**Fowler sampling: the one-third rule and photon shot noise**

**Statement.** A ramp has N equally spaced nondestructive reads. The mean of the first M is subtracted from the mean of the last M, with M ≤ N/2. If independent read noise is the sole noise, the signal-to-noise ratio R is largest at M = N/3.

Dropping the assumption that photon shot noise is absent moves this optimum, with M treated as continuous, to

M* = N/3 − rN³/3⁵ + O(r²), r = a/σ².

Here a is the mean number of photoelectrons collected per read interval, and σ is the rms noise of one read in electrons. The flux is constant, arrivals are Poissonian, each photoelectron is counted once, and dark current is zero.

**Where the assumption enters.** The two group means lie N − M intervals apart, so the signal is a(N − M). Any offset common to all reads cancels. The read noise contributes the variance 2σ²/M. With this term alone,

R² = a²M(N − M)²/(2σ²).

Its derivative in M is proportional to (N − M)(N − 3M), which changes from positive to negative at M = N/3. The assumption therefore enters through the variance, not through the signal.

**Shot-noise variance.** Charge collected between reads k and k + 1 is present in all later reads. Its weight in the difference is

- k/M for k < M,
- 1 for M ≤ k ≤ N − M,
- (N − k)/M for k > N − M.

Charges from different intervals are independent, each with variance a. Summing the squared weights gives the shot-noise variance

a[2 ∑ₖ₌₁ᴹ⁻¹ k²/M² + N − 2M + 1] = a[N − 4M/3 + 1/(3M)].

Adding the read noise gives

R² = a²M(N − M)²/{2σ²[1 + r g(M)/2]}, g(M) = NM − 4M²/3 + 1/3.

**First correction.** To first order in r, the maximum of ln R² satisfies

1/M − 2/(N − M) − (r/2)(N − 8M/3) = 0.

Set M = N/3 + δ. The first two terms become −27δ/(2N²) to first order in δ, and the last becomes −rN/18. Hence δ = −rN³/3⁵. The shift is towards fewer reads per group.

**Size for N = 12.** Consider a model arsenic-doped silicon impurity-band array with assumed values a = 1 electron per interval and σ = 10 electrons. Then r = 0.0100, and the first correction lowers the optimum from 4 by 0.0711 reads. Maximising the full R² numerically gives a reduction of 0.0709 reads.

M must be an integer, and among M = 1 to 6 the largest R² remains at M = 4. At that setting shot noise lowers R by 6.14 % relative to the read-noise expression.

Equating R² at M = 3 and M = 4 gives the crossover

r₃₄ = 2(4·8² − 3·9²)/[3·9² g(4) − 4·8² g(3)] = 0.0784.

For r above this value, M = 3 gives a larger R than M = 4. With the assumed σ, the crossover lies at a = 7.84 electrons per interval.

The mean number a of photoelectrons per read interval is varied in the plot of the continuous optimum M*, with N = 12 and σ = 10 electrons held fixed. The first correction follows the maximum of the full R² closely at small a, but at large a it overstates the shift towards fewer reads. The vertical line marks the crossover between the integer settings M = 3 and M = 4.

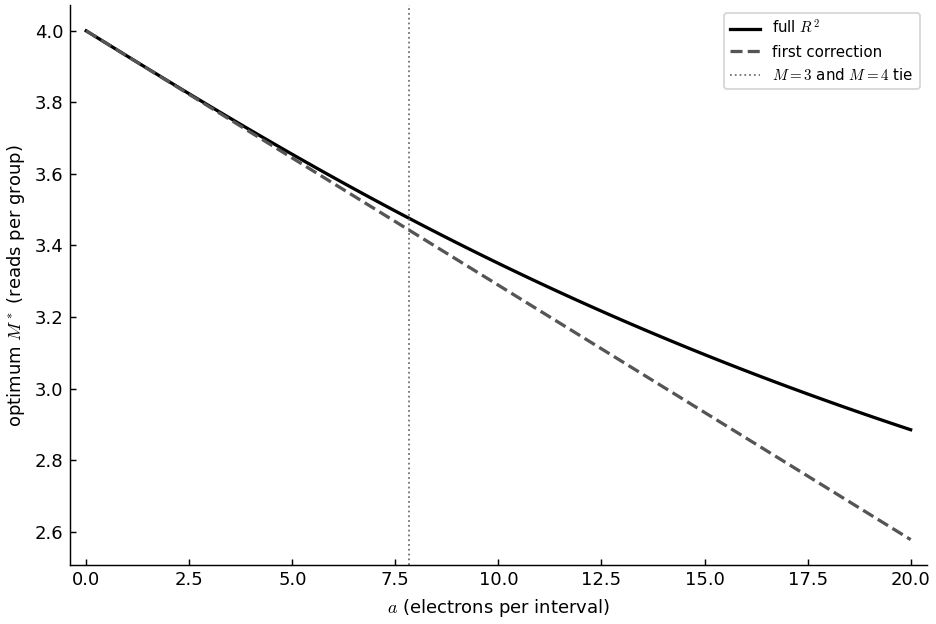

